# Locating the angle where three-body dispersion changes sign

Atom 3 starts at the corner of an equilateral triangle, 10 bohr from each of its two neighbours. It then swings around atom 2 at constant distance until all three atoms lie on a line. Along the way we follow the three-body energy: the part of the van der Waals energy left after all pair energies are subtracted. The atoms are identical model atoms, each a charge on a spring, coupled only through instantaneous dipole forces.

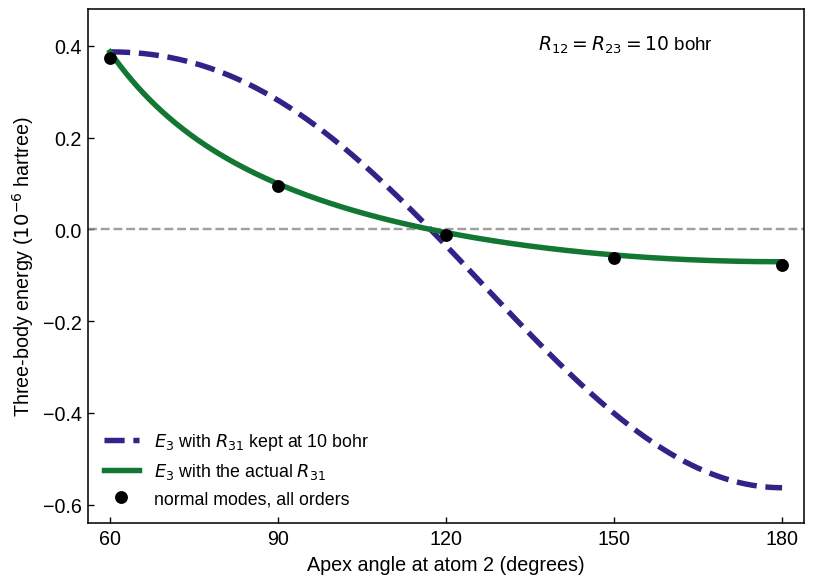

The green curve is the third-order energy along this path. The dashed curve takes the same path but pretends that atom 3 never moves away from atom 1, so only the angles act. By the end of the swing the two differ greatly in depth, yet they pass through zero together. Distance enters third order as a positive factor: it can shrink the energy but not change its sign. Enlarging the whole triangle would therefore leave this crossing where it is.

That makes the crossing a sensitive place to look for higher orders. The black dots contain all orders for this model, but they are too sparse to locate their own zero. Lay a ruler through the dots at 90° and 120°. It meets zero within a degree of the curves' crossing, but if the dots follow a line that sags as the green one does, their true zero lies further left.

**How far left?** At 120° the all-order energy lies $0.0049\times10^{-6}$ hartree below third order. The green curve falls there by about $0.0024\times10^{-6}$ hartree per degree. The ratio predicts a shift of about 2°. Over those two degrees, atom 3 should feel a three-body energy whose sign third order gets wrong.

**Step 1: a finer swing.** Compute the normal modes from 110° to 120° in steps of 0.5°, subtract the pair energies and interpolate the zero.

**Step 2: a larger triangle.** Repeat with both equal sides at 20 bohr, using steps of 0.05° near the crossing. Third order falls as $R^{-9}$ and the fourth-order correction as $R^{-12}$, where $R$ is the length of the equal sides. Doubling $R$ should thus cut the shift eightfold, to about 0.25°. The correction itself will be only about $10^{-12}$ hartree, but ordinary double precision can resolve it: rounding in the zero-point energies, about 2 hartree in total, is roughly a thousand times smaller.

**Step 3: more realistic atoms.** Add quadrupoles, which real atoms have and this model leaves out. Their leading three-body term falls as $R^{-11}$. If it does not cancel at this shape, the shift at large $R$ should shrink fourfold per doubling instead of eightfold. The rate at which the shift shrinks would then show which correction moves the zero that atom 3 crosses.